## Question

I am sending N atoms into a nitride-lined cylindrical hole, 80 nm wide and 4000 nm deep. Assume that each wall collision removes an atom with probability 0.001, and that the floor removes none. The gas is so thin that the atoms hit the wall and not each other. How far down do the atoms get, and what is their mean concentration in the hole compared with that at the mouth? I would like to see where the Thiele modulus comes from, including the diffusion coefficient that goes into it.

## Answer

For diameter $d$, depth $L$ and a small wall loss probability $s$, the results are

$$
\phi=\frac{L}{d}\sqrt{3s},\qquad \lambda=\frac{d}{\sqrt{3s}},\qquad \frac{\langle n\rangle}{n_0}=\frac{\tanh\phi}{\phi}.
$$

Here $\phi$ is the Thiele modulus, $\lambda$ the decay length, $\langle n\rangle$ the mean number density over the depth and $n_0$ the density just inside the mouth. The derivation finds the diffusion coefficient from straight flights between wall points, then balances diffusion against wall loss.

### Premises and conventions

The coordinate $z$ runs along the axis from the mouth, $z=0$, to the floor, $z=L$. The flux $J$ is positive towards the floor.

1. Atoms fly in straight lines from wall to wall, without collisions or reactions in the gas.
2. An atom that survives a wall collision leaves by the cosine law, with the thermal speed distribution of the wall temperature. This temperature is uniform, and so is the mean speed $\bar v$.
3. Each wall collision removes the atom with the same probability $s\ll1$, independent of density and position. Removed atoms do not return.
4. The hole is long, $L\gg d$. The flux law found for a cross section far from both ends is used over the whole depth.
5. Over the flights that reach a given cross section, the density profile is replaced by its tangent.
6. The state is steady, the density just inside the mouth is $n_0$, and the floor returns every atom that reaches it.

### Step 1: what the wall emits

Let the wall at depth $z$ emit $E(z)$ atoms per unit area and time. Define $n(z)$ by

$$
E(z)=\frac{n(z)\,\bar v}{4}.
$$

This is the flux that an equilibrium gas of density $n$ sends through a surface. By the cosine law, the emission per unit solid angle and per unit wall area is $(E/\pi)\cos\chi$, where $\chi$ is the angle to the wall normal. Per unit area perpendicular to the ray it is therefore

$$
\frac{E}{\pi}=\frac{n\bar v}{4\pi}.
$$

This quantity stays constant along a ray without collisions. The current carried by a narrow bundle of rays between two small surfaces is the same at both ends, and so is the product of perpendicular area and solid angle.

Consider a point $P$ in the cross section at $z$. Let an atom pass $P$ at angle $\theta$ to the $+z$ direction and at azimuth $\beta$. If its path since leaving the wall has length $\rho$ when projected on the cross section, it has advanced by $\rho\cot\theta$ along the axis. It started at

$$
z_{\rm s}=z-\rho\cot\theta .
$$

For $\theta>\pi/2$ the cotangent is negative and the source lies deeper than $P$, as it must for an atom on its way out. By premise 5,

$$
n(z_{\rm s})=n(z)-\rho\cot\theta\,n'(z).
$$

This also shows that $n(z)$ is the gas density at $P$. A ray from a source of density $n(z_{\rm s})$ contributes $n(z_{\rm s})\,d\Omega/4\pi$ to the density. In the integral over directions, the gradient term contains $\int_0^\pi\sin\theta\cot\theta\,d\theta=\int_0^\pi\cos\theta\,d\theta=0$, and what remains is $n(z)$.

### Step 2: the Knudsen diffusion coefficient

The axial flux at $P$ is the ray current weighted with $\cos\theta$:

$$
J(P)=\frac{\bar v}{4\pi}\int_0^{2\pi}d\beta\int_0^\pi d\theta\,\sin\theta\cos\theta\,\bigl[n-\rho\cot\theta\,n'\bigr].
$$

The first term vanishes because $\int_0^\pi\sin\theta\cos\theta\,d\theta=0$. In the second, $\sin\theta\cos\theta\cot\theta=\cos^2\theta$, whose integral is $\pi/2$. Hence

$$
J(P)=-\frac{\bar v}{8}\,n'\int_0^{2\pi}\rho(P,\beta)\,d\beta .
$$

Now average over the circular cross section of radius $a=d/2$. Fix $\beta$ and divide the disc into chords parallel to that direction. A chord at distance $b$ from the centre has length $\ell=2\sqrt{a^2-b^2}$, and along it $\rho$ runs from $0$ to $\ell$. The integral of $\rho$ over the disc is

$$
\int_{-a}^{a}db\int_0^{\ell}\rho\,d\rho
=\int_{-a}^{a}2(a^2-b^2)\,db=\frac{8a^3}{3}.
$$

The disc looks the same from every azimuth, so the integral over $\beta$ gives a factor $2\pi$. Division by the area $\pi a^2$ yields

$$
\Bigl\langle\int_0^{2\pi}\rho\,d\beta\Bigr\rangle
=\frac{2\pi}{\pi a^2}\,\frac{8a^3}{3}=\frac{16a}{3}=\frac{8d}{3}.
$$

The mean flux through the cross section is thus

$$
J=-D\,\frac{dn}{dz},\qquad D=\frac{d\,\bar v}{3}.
$$

### Step 3: the loss at the wall

Let $I$ be the flux of atoms striking the wall. The wall re-emits the survivors, so $E=(1-s)I$. The number lost per unit wall area and time is

$$
sI=\frac{s}{1-s}\,E=\frac{s}{1-s}\,\frac{n\bar v}{4}.
$$

To leading order in $s$ this is $s\,n\bar v/4$.

### Step 4: the balance in a thin slice

A slice of thickness $dz$ has cross section $\pi d^2/4$ and wall area $\pi d\,dz$. In the steady state, the excess of atoms entering over atoms leaving equals the wall loss:

$$
\frac{\pi d^2}{4}\bigl[J(z)-J(z+dz)\bigr]=\pi d\,dz\,\frac{s\,n\,\bar v}{4}.
$$

Division by $(\pi d^2/4)\,dz$ gives

$$
-\frac{dJ}{dz}=\frac{s\bar v}{d}\,n .
$$

The factor $k=s\bar v/d$ is the loss rate per atom. Insert $J=-D\,n'$ with $D=d\bar v/3$:

$$
\frac{d\bar v}{3}\,\frac{d^2n}{dz^2}=\frac{s\bar v}{d}\,n
\quad\Longrightarrow\quad
\frac{d^2n}{dz^2}=\frac{3s}{d^2}\,n=\frac{n}{\lambda^2},
\qquad \lambda=\frac{d}{\sqrt{3s}} .
$$

The mean speed cancels, since faster atoms diffuse faster and strike the wall more often in the same proportion. At fixed $s$, the decay length therefore depends on neither the mass of the atom nor the temperature.

With the convention that the Thiele modulus is the depth times $\sqrt{k/D}$,

$$
\phi=L\sqrt{\frac{k}{D}}=\frac{L}{\lambda}=\frac{L}{d}\sqrt{3s}.
$$

At fixed $s$, two holes with the same aspect ratio $L/d$ have the same modulus.

### Step 5: the same equation from wall collisions

The factor 3 can be checked without the diffusion coefficient, by following atoms from one wall collision to the next. Look from a wall point back along the arriving rays. Let $\theta$ be the angle of a ray to the axis, and $\psi$ the angle between its projection on the cross section and the inward normal, with $-\pi/2<\psi<\pi/2$. The projected chord has length $d\cos\psi$, so the axial distance to the source is

$$
\Delta=d\cos\psi\cot\theta .
$$

The cosine of the angle between ray and normal is $\sin\theta\cos\psi$. The share of each direction in the arriving flux is therefore

$$
w\,d\theta\,d\psi=\frac1\pi\,\sin^2\theta\,\cos\psi\,d\theta\,d\psi ,
$$

which integrates to $\frac1\pi\cdot\frac{\pi}{2}\cdot2=1$. The mean of $\Delta$ vanishes by symmetry, and its mean square is

$$
\langle\Delta^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\theta\,d\theta
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

For this check, replace $E$ over the flights by its Taylor polynomial of second order. The arriving flux is then

$$
I=E+\tfrac12\langle\Delta^2\rangle E''=E+\frac{d^2}{3}E'' .
$$

Since $I-E=sI$, and $I=E$ to leading order in $s$, it follows that $E''=3sE/d^2$. As $E$ is proportional to $n$, this is the equation of step 4.

### Step 6: the profile with an inert floor

The floor returns every atom, so the net flux there is zero and $n'(L)=0$. It is convenient to measure distance from the floor and write the general solution as

$$
n(z)=A\cosh\frac{L-z}{\lambda}+B\sinh\frac{L-z}{\lambda}.
$$

Its slope at $z=L$ is $-B/\lambda$, hence $B=0$. The condition $n(0)=n_0$ gives $A=n_0/\cosh\phi$, and so

$$
\frac{n(z)}{n_0}=\frac{\cosh[(L-z)/\lambda]}{\cosh\phi},
\qquad
\frac{n(L)}{n_0}=\frac1{\cosh\phi}.
$$

For $L\to\infty$ at fixed $z$ the profile becomes $n_0e^{-z/\lambda}$. In that limit $\lambda$ is the depth at which the density has fallen to $1/e$ of its mouth value.

In a hole of finite depth, the density reaches $n_0/e$ if $\cosh\phi\ge e$. Setting $n(z_e)=n_0/e$ gives

$$
z_e=L-\lambda\,\operatorname{arccosh}\!\left(\frac{\cosh\phi}{e}\right).
$$

This depth exceeds $\lambda$. At $z=\lambda$ the profile has the value

$$
\frac{n(\lambda)}{n_0}=\frac{\cosh(\phi-1)}{\cosh\phi}=\cosh1-\tanh\phi\,\sinh1>\cosh1-\sinh1=\frac1e ,
$$

because $\tanh\phi<1$. The atoms returned by the floor raise the density above that of the infinitely deep hole.

### Step 7: the mean concentration

Average the profile over the depth, with $u=(L-z)/\lambda$:

$$
\frac{\langle n\rangle}{n_0}=\frac1L\int_0^L\frac{\cosh[(L-z)/\lambda]}{\cosh\phi}\,dz
=\frac{\lambda}{L\cosh\phi}\int_0^{\phi}\cosh u\,du
=\frac{\tanh\phi}{\phi}.
$$

The ratio also measures how well the wall is supplied. The total loss on the side wall is $\pi dL\,(s\bar v/4)\langle n\rangle$. If the mouth density prevailed everywhere, it would be $\pi dL\,(s\bar v/4)\,n_0$. Their quotient is $\tanh\phi/\phi$.

The inflow at the mouth confirms the balance. From the slope of the profile at $z=0$,

$$
\frac{\pi d^2}{4}J(0)=\frac{\pi d^2}{4}\,\frac{d\bar v}{3}\,\frac{n_0\tanh\phi}{\lambda}
=\frac{\pi d\,s\bar v}{4}\,\lambda\,n_0\tanh\phi ,
$$

where $d^2/3=s\lambda^2$ was used. With $\lambda=L/\phi$ this equals the total wall loss.

Two limits follow:

- **Small $\phi$:** from $\tanh\phi=\phi-\phi^3/3+\dots$, the ratio is $1-\phi^2/3+\dots$, and the hole is filled almost evenly.
- **Large $\phi$:** $\tanh\phi\to1$ and the ratio approaches $1/\phi=\lambda/L$. The hole then holds as many atoms as a length $\lambda$ filled at the mouth density.

### Your hole in numbers

Take $d=$ 80 nm, $L=$ 4000 nm and the assumed $s=$ 0.001. The aspect ratio is 50. The ratio $d/\lambda=\sqrt{3s}$ is 0.0548, so the density changes little over one diameter.

| Quantity | Formula | Value |
|---|---|---|
| Decay length | $\lambda=d/\sqrt{3s}$ | 1460 nm |
| Thiele modulus | $\phi=L/\lambda$ | 2.74 |
| Mean to mouth concentration | $\tanh\phi/\phi$ | 0.362 |
| Floor to mouth concentration | $1/\cosh\phi$ | 0.129 |
| Depth where $n=n_0/e$ | $z_e$ | 1500 nm |

In this model the N atoms fall to $1/e$ of their mouth concentration at a depth of 1500 nm, and their mean concentration in the hole is 36.2 % of that at the mouth. The wall next to the floor receives 12.9 % of the atom flux that strikes the wall at the mouth. These values rest on the assumed loss probability.

Step 6 gives the density profile plotted here for $d=$ 80 nm, $L=$ 4000 nm and $s=$ 0.001, together with the exponential $e^{-z/\lambda}$ of an infinitely deep hole with the same $d$ and $s$. The curves nearly coincide close to the mouth and separate towards the floor, where the profile levels off at 0.129 of the mouth density while the exponential falls to 0.0647. The marked lines cross on the profile at the depth $z_e$, where the density is $n_0/e$.

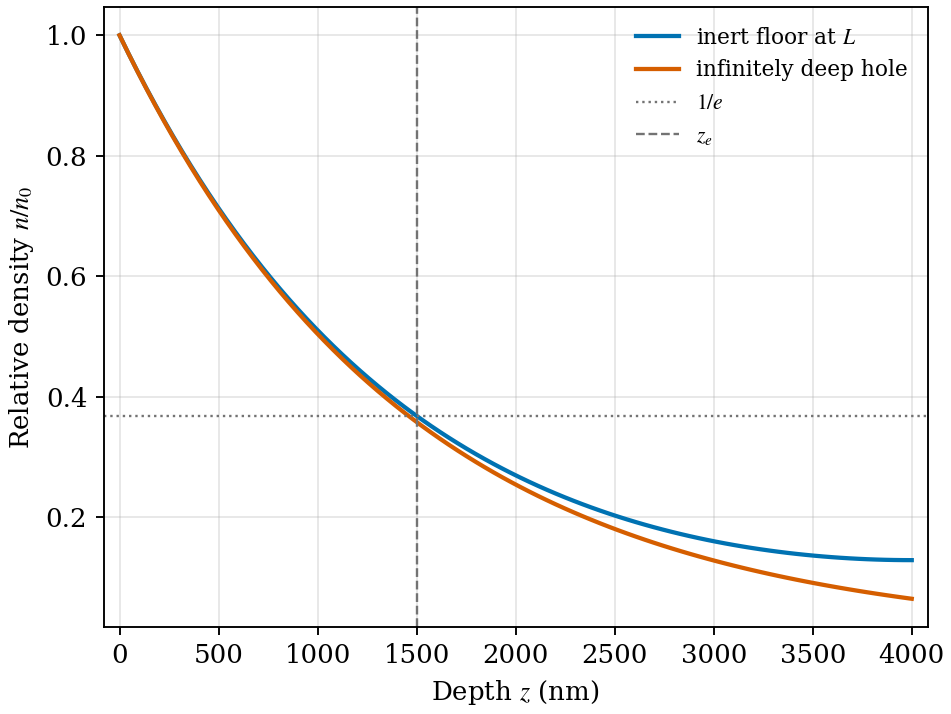

